# Cyclotron mass at a saddle point of a strained lattice

## Problem

A model two-dimensional channel has one orbital on each site of a rectangular lattice with spacings $a$ and $b$. Hopping between nearest neighbours gives the band

$$E(\mathbf k)=-2t_x\cos k_xa-2t_y\cos k_yb,\qquad t_x\ge t_y>0. \tag{1}$$

A uniform field $B>0$ points along $z$, normal to the channel. The electron has charge $-e$, and $\tau$ denotes time. The motion is taken to obey the semiclassical equations

$$\hbar\frac{d\mathbf k}{d\tau}=-e\,\mathbf v\times\mathbf B,\qquad \mathbf v=\frac1\hbar\nabla_{\mathbf k}E, \tag{2}$$

without scattering, Zeeman energy or tunnelling between orbits.

1. Relate the cyclotron mass of a closed orbit to its period and to the density of states.
2. For any smooth band, find what one passage by a nondegenerate saddle point adds to the mass.
3. Locate the saddles of the band (1) and classify its orbits.
4. Solve the motion in this band in closed form.
5. Compare the solution with the general law of part 2.
6. Evaluate the mass for a uniaxially strained model channel, first against energy and then against strain.

The complete elliptic integrals of modulus $\kappa$ are

$$K(\kappa)=\int_0^{\pi/2}\frac{d\chi}{\sqrt{1-\kappa^2\sin^2\chi}},\qquad \mathcal E(\kappa)=\int_0^{\pi/2}\sqrt{1-\kappa^2\sin^2\chi}\;d\chi .$$

## Solution

### 1. Period, mass and density of states

By (2), $d\mathbf k/d\tau$ is perpendicular to $\nabla_{\mathbf k}E$, so the electron follows a contour of constant energy. Its speed along the contour is $eB|\nabla_{\mathbf k}E|/\hbar^2$. Contours at $E$ and $E+dE$ lie a distance $dE/|\nabla_{\mathbf k}E|$ apart. A closed orbit enclosing the area $A(E)$ in $\mathbf k$ space therefore has the period

$$T=\frac{\hbar^2}{eB}\oint\frac{dl}{|\nabla_{\mathbf k}E|}=\frac{2\pi|m_c|}{eB},\qquad m_c\equiv\frac{\hbar^2}{2\pi}\frac{dA}{dE}. \tag{3}$$

With this definition $m_c$ is positive for an electron orbit and negative for a hole orbit.

An area $dA$ holds $dA/(2\pi)^2$ states per spin and per unit area of the channel. If $g(E)$ is the density of states per spin and area that belongs to this one orbit, then

$$|m_c|=2\pi\hbar^2g(E). \tag{4}$$

By (3), a stretch of the orbit that takes the time $\Delta\tau$ adds $eB\,\Delta\tau/2\pi$ to $|m_c|$.

### 2. One passage by a saddle

Measure the wave vector $(p,q)$ from the saddle along right-handed principal axes. To second order,

$$\varepsilon\equiv E-E_s=\frac{\hbar^2p^2}{2m_1}-\frac{\hbar^2q^2}{2m_2},\qquad m_1,m_2>0. \tag{5}$$

Equations (2) become $dp/d\tau=eBq/m_2$ and $dq/d\tau=eBp/m_1$. For $\varepsilon>0$, with closest approach at $\tau=0$, the branch $p>0$ is

$$p=\frac{\sqrt{2m_1\varepsilon}}{\hbar}\cosh\lambda\tau,\qquad q=\frac{\sqrt{2m_2\varepsilon}}{\hbar}\sinh\lambda\tau,\qquad \lambda=\frac{eB}{\sqrt{m_1m_2}} .$$

For $\varepsilon<0$, replace $\varepsilon$ by $|\varepsilon|$ and exchange $\cosh$ and $\sinh$.

Define a window around the saddle in which neither term of (5) exceeds a fixed energy $W>|\varepsilon|$ in magnitude. The electron enters and leaves it when $|\varepsilon|\cosh^2\lambda\tau=W$, so it spends there the time

$$\Delta\tau=\frac2\lambda\,\operatorname{arcosh}\sqrt{\frac W{|\varepsilon|}}=\frac1\lambda\left[\ln\frac{W}{|\varepsilon|}+2\ln2+o(1)\right]\qquad(\varepsilon\to0). \tag{6}$$

Higher powers of $p$ and $q$ leave the coefficient of the logarithm unchanged. For a smooth band and a small enough window, the Morse lemma supplies coordinates in which (5) holds without higher terms, with a Jacobian $1+O(|p|+|q|)$. By (3), time is proportional to area per unit energy, so each time element is multiplied by this Jacobian. The time integrals of $|p|$ and $|q|$ across the window stay bounded as $\varepsilon\to0$, and so does the correction to (6).

Outside the windows the orbit takes a bounded time, provided that its length stays finite and it approaches no other stationary point. An orbit with $n$ passages by saddles of equal energy and equal $m_1m_2$ thus has

$$\boxed{|m_c|=n\,\frac{\sqrt{m_1m_2}}{2\pi}\,\ln\frac{E_0}{|E-E_s|}+\text{bounded terms}.} \tag{7}$$

Here $E_0$ is a constant energy. A change of $E_0$ changes the bounded terms, so the local form (5) does not fix it.

### 3. Saddles and orbits of the model

Write $x=k_xa$ and $y=k_yb$, and define

$$S=2(t_x+t_y),\qquad D=2(t_x-t_y),\qquad \bar t=\sqrt{t_xt_y},\qquad S^2-D^2=16\,\bar t^{\,2}.$$

The gradient of (1) vanishes where $\sin x=\sin y=0$.

| Point | $(x,y)$ | Energy | Type |
|---|---|---|---|
| $\Gamma$ | $(0,0)$ | $-S$ | minimum |
| Y | $(0,\pi)$ | $-D$ | saddle |
| X | $(\pi,0)$ | $+D$ | saddle |
| M | $(\pi,\pi)$ | $+S$ | maximum |

Near Y the band is $E=-D+t_xa^2p^2-t_yb^2q^2$ to second order. Comparison with (5) gives

$$m_1=\frac{\hbar^2}{2t_xa^2},\qquad m_2=\frac{\hbar^2}{2t_yb^2},\qquad m_0\equiv\sqrt{m_1m_2}=\frac{\hbar^2}{2ab\,\bar t}. \tag{8}$$

At X the two masses exchange roles, and $m_0$ is the same. Neither hopping can be dropped from the model: for $t_y=0$ the contours are straight lines and there is no isolated saddle.

There are three ranges of energy.

- For $-S<E<-D$ the contour cannot reach the zone boundary, where $E\ge-D$. It is a closed electron orbit around $\Gamma$.
- For $|E|<D$, equation (1) gives $|\cos x|\le(|E|+2t_y)/2t_x<1$. The contour has two open branches, one with $0<x<\pi$ and one with $-\pi<x<0$, each running along $y$.
- For $D<E<S$ the contour is a closed hole orbit around M. The shift $(x,y)\to(x+\pi,y+\pi)$ reverses the sign of $E$, so $m_c(-E)=-m_c(E)$.

### 4. Closed-form solution

Let $\omega_0=eB/m_0$ and $r=\sqrt{t_x/t_y}$, and let a prime denote the derivative with respect to $\theta=\omega_0\tau$. Equations (2) read

$$x'=-\frac{\sin y}{r},\qquad y'=r\sin x .$$

A second derivative gives $x''=-\sin x\cos y$ and $y''=-\cos x\sin y$. The combinations $\varphi_\pm=x\pm y$ therefore obey separate equations,

$$\varphi_\pm''=-\sin\varphi_\pm .$$

Their first integrals follow on inserting $x'$ and $y'$. The terms in $\sin x\sin y$ cancel, and for both signs

$$\varphi_\pm'^{\,2}+4\sin^2\frac{\varphi_\pm}2=\left(r+\frac1r\right)^2-\left(r\cos x+\frac{\cos y}r\right)^2\equiv4\kappa^2 .$$

The two brackets on the right equal $S/2\bar t$ and $-E/2\bar t$. Hence

$$\kappa^2=\frac{S^2-E^2}{16\,\bar t^{\,2}},\qquad 1-\kappa^2=\frac{(E+D)(E-D)}{16\,\bar t^{\,2}}. \tag{9}$$

The modulus equals 1 at the two saddle energies.

**Closed orbits.** For $-S<E<-D$ we have $\kappa<1$, so $\varphi_\pm$ oscillate without reaching $\pm\pi$. The substitution $\sin(\varphi_\pm/2)=\kappa\sin\chi$ turns the first integral into $\chi'=\sqrt{1-\kappa^2\sin^2\chi}$. One oscillation advances $\chi$ by $2\pi$, and each quarter of it takes $\Delta\theta=K(\kappa)$. Both combinations have the same period, and so has the point $(x,y)$. With (3),

$$\boxed{T=\frac{4}{\omega_0}K(\kappa),\qquad m_c=\frac2\pi\,m_0K(\kappa)=\frac{\hbar^2K(\kappa)}{\pi ab\sqrt{t_xt_y}}.} \tag{10}$$

At the band bottom $\kappa=0$ and $K=\pi/2$, so $m_c=m_0$. On the square lattice, with $t_x=t_y=t$ and $b=a$, equations (10) and (4) give

$$m_c=\frac{\hbar^2K(\kappa)}{\pi ta^2},\qquad g=\frac{K(\kappa)}{2\pi^2ta^2},\qquad \kappa^2=1-\left(\frac E{4t}\right)^2. \tag{11}$$

**Check from the area.** Put $w=E+S$, so that $w=4t_x\sin^2(x/2)+4t_y\sin^2(y/2)$. Parametrise the orbit by $\sin(x/2)=\sqrt{w/4t_x}\,\cos\psi$ and $\sin(y/2)=\sqrt{w/4t_y}\,\sin\psi$. Writing the area element in terms of $dw\,d\psi$ turns the definition of $m_c$ into

$$m_c=\frac{m_0}{2\pi}\int_0^{2\pi}\frac{d\psi}{\sqrt{\left(1-\frac{w}{4t_x}\cos^2\psi\right)\left(1-\frac{w}{4t_y}\sin^2\psi\right)}}. \tag{12}$$

This form makes no use of the time dependence and is evaluated in part 6.

**Open orbits.** For $|E|<D$ we have $\kappa>1$, so $\varphi_\pm'$ cannot vanish. Since $x$ is bounded, $\varphi_+$ and $\varphi_-$ run in opposite directions. When each has changed by $2\pi$ in magnitude, $x$ has returned and $y$ has crossed one zone. This takes the time

$$T_{\rm open}=\frac1{\omega_0}\int_0^{2\pi}\frac{d\varphi}{2\sqrt{\kappa^2-\sin^2(\varphi/2)}}=\frac{2}{\kappa\,\omega_0}K(1/\kappa). \tag{13}$$

An open branch encloses no area, so its traversal time takes the place of the mass in the comparison below.

### 5. Comparison with the general law

As $\kappa\to1$ from below, $K(\kappa)=\tfrac12\ln[16/(1-\kappa^2)]+o(1)$. The factorised form (9) then splits the mass of the electron orbit into one logarithm for each saddle:

$$m_c=\frac{m_0}{\pi}\left[\ln\frac{16\,\bar t}{|E+D|}+\ln\frac{16\,\bar t}{|E-D|}+o(1)\right]. \tag{14}$$

From here on $E_s=-D$ and $\varepsilon=E+D$. The limiting contour $\varepsilon=0$ satisfies

$$t_x\sin^2\frac x2=t_y\cos^2\frac y2 .$$

**Unequal hoppings.** For $t_x>t_y$ this contour touches $(0,\pi)$ and $(0,-\pi)$, which are two copies of Y, and it stays away from X. The closed orbit makes two passages, so (7) predicts the coefficient $2\times m_0/2\pi$. In (14), $|E-D|\to2D$, which gives

$$m_c=\frac{m_0}{\pi}\left[\ln\frac{E_0}{|\varepsilon|}+o(1)\right],\qquad E_0=\frac{128\,t_xt_y}{D}. \tag{15}$$

The coefficient agrees with (7) for $n=2$. The closed form also supplies the value of $E_0$ for which the remainder tends to zero.

**Square lattice.** For $D=0$ the limiting contour is the square $|x|+|y|=\pi$. Its four corners are two copies of X and two of Y. The two logarithms of (14) coincide:

$$m_c=\frac{2m_0}{\pi}\left[\ln\frac{16t}{|E|}+o(1)\right].$$

This is (7) with $n=4$. Making the hoppings unequal therefore halves the coefficient of the divergence, measured in units of $m_0$.

**Open side.** For $D>0$ and $\varepsilon\to0^+$, equation (13) gives $\omega_0T_{\rm open}=\ln(E_0/\varepsilon)+o(1)$. Each branch passes Y once per zone, and $\lambda=\omega_0$, so this is the single-passage law (6). At equal $|\varepsilon|$ on the two sides, $T/T_{\rm open}\to2$.

**Crossover from four passages to two.** On the closed side, define an effective number of passages by the logarithmic slope of the mass. The identity $dK/d(\kappa^2)=[\mathcal E-(1-\kappa^2)K]/[2\kappa^2(1-\kappa^2)]$ and $|E|=D+|\varepsilon|$ give

$$\nu\equiv-\frac{2\pi}{m_0}\frac{dm_c}{d\ln|\varepsilon|}=\frac{4|E|}{|E|+D}\;\frac{\mathcal E-(1-\kappa^2)K}{\kappa^2}. \tag{16}$$

The last factor tends to 1 as $\kappa\to1$. In that limit $\nu\to4$ if $D/|\varepsilon|\to0$, and $\nu\to2$ if $|\varepsilon|/D\to0$.

### 6. Numbers

Let a uniaxial strain $s$, counted positive for compression along $x$, act through the hoppings:

$$t_x=t(1+\beta s),\qquad t_y=t(1-\beta s),\qquad 0\le\beta s<1 .$$

The spacings are held at $a=b$. The assumed model parameters are $t$ = 0.25 eV, $a$ = 0.4 nm and $\beta$ = 5, and all numbers below belong to this model. It follows that

$$S=4t,\qquad D=4t\beta s,\qquad m_0=\frac{m_*}{\sqrt{1-\beta^2s^2}},\qquad m_*=\frac{\hbar^2}{2ta^2}.$$

In units of the free-electron mass $m_e$, the unstrained band-bottom mass is $m_*/m_e$ = 0.9525.

**Mass against energy.** At $s$ = 1 %, the saddle Y lies $D$ = 50 meV below the band centre. Its masses are $m_1/m_e$ = 0.9071 and $m_2/m_e$ = 1.003, so $m_0/m_e$ = 0.9537. Equation (15) gives $E_0$ = 160 eV. This exceeds the band width $2S$ = 2 eV, so $E_0$ is a constant of the logarithm and not an energy interval within the band.

For closed orbits below the saddle:

| $\lvert\varepsilon\rvert$ (meV) | $1-\kappa^2$ | $m_c/m_e$ from (10) | $m_c/m_e$ from (15) | $\nu$ from (16) |
|---|---|---|---|---|
| 100 | 0.0201 | 2.036 | 2.239 | 2.943 |
| 10 | 0.00110 | 2.910 | 2.938 | 2.178 |
| 1 | 1.01 × 10⁻⁴ | 3.634 | 3.637 | 2.019 |
| 0.1 | 1.00 × 10⁻⁵ | 4.336 | 4.336 | 2.002 |
| 0.01 | 1.00 × 10⁻⁶ | 5.035 | 5.035 | 2.000 |

The general law with $n=2$ predicts that each tenfold reduction of $|\varepsilon|$ adds $(m_0/\pi)\ln10$, which is 0.6990 $m_e$. The last two rows of the closed form differ by 0.6993 $m_e$.

At $|\varepsilon|$ = 1 meV, numerical integration of (12) gives $m_c/m_e$ = 3.634, in agreement with (10). At the same distance from the saddle energy, the unstrained lattice has $\nu$ = 4.000, against 2.019 for the strained one.

Compared with the unstrained mass (11), the mass (10) at $s$ = 1 % grows only about half as steeply with $\ln(1/|\varepsilon|)$ close to the saddle, because the orbit makes two passages instead of four. The figure shows both against the distance $|\varepsilon|$ below the respective saddle energy, for $t$ = 0.25 eV and $a$ = 0.4 nm. The strained curve merges with the logarithm (15) for $|\varepsilon|\ll D$ = 50 meV, while for $|\varepsilon|\gg D$ it falls below that line and approaches the unstrained curve.

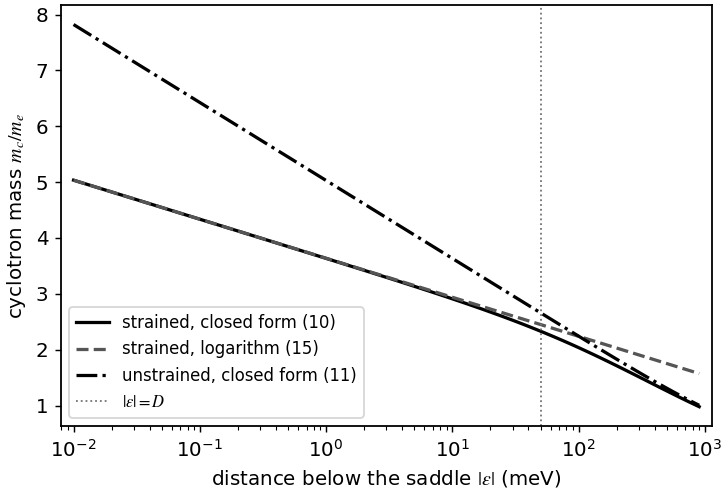

In a field of 1 T, the closed orbit 1 meV below the saddle has the period $T$ = 129.8 ps. The open orbit equally far above it crosses the zone in $T_{\rm open}$ = 65.01 ps. The ratio is 1.997, to be compared with the limit 2.

**Mass against strain.** Assume that a reservoir holds the Fermi energy at $E_F$ = −60 meV. The saddle Y reaches it when $D=|E_F|$, at the critical strain

$$s_c=\frac{|E_F|}{4t\beta},$$

which is 1.20 %. For $0\le s<s_c$, equations (9) and (10) give

$$m_c=\frac{2m_*K(\kappa)}{\pi\sqrt{1-\beta^2s^2}},\qquad \kappa^2=\frac{1-\beta^2s_c^2}{1-\beta^2s^2}. \tag{17}$$

The distance from the saddle is $|\varepsilon|=4t\beta(s_c-s)$. As $s\to s_c$, equation (15) becomes

$$m_c=\frac{m_*}{\pi\sqrt{1-\beta^2s_c^2}}\left[\ln\frac{C}{1-s/s_c}+o(1)\right],\qquad C=\frac{8(1-\beta^2s_c^2)}{\beta^2s_c^2}, \tag{18}$$

with $C$ = 2214.

| $s/s_c$ | $m_c/m_e$ from (17) | $m_c/m_e$ from (18) |
|---|---|---|
| 0 | 2.548 | 2.340 |
| 0.5 | 2.636 | 2.550 |
| 0.9 | 3.054 | 3.039 |
| 0.99 | 3.740 | 3.738 |
| 0.999 | 4.438 | 4.438 |

In the last row the mass is 1.74 times its unstrained value. It diverges logarithmically as $s\to s_c$, with the coefficient of two saddle passages per revolution. For $s>s_c$ we have $|E_F|<D$, and the Fermi contour consists of the two open branches described by (13).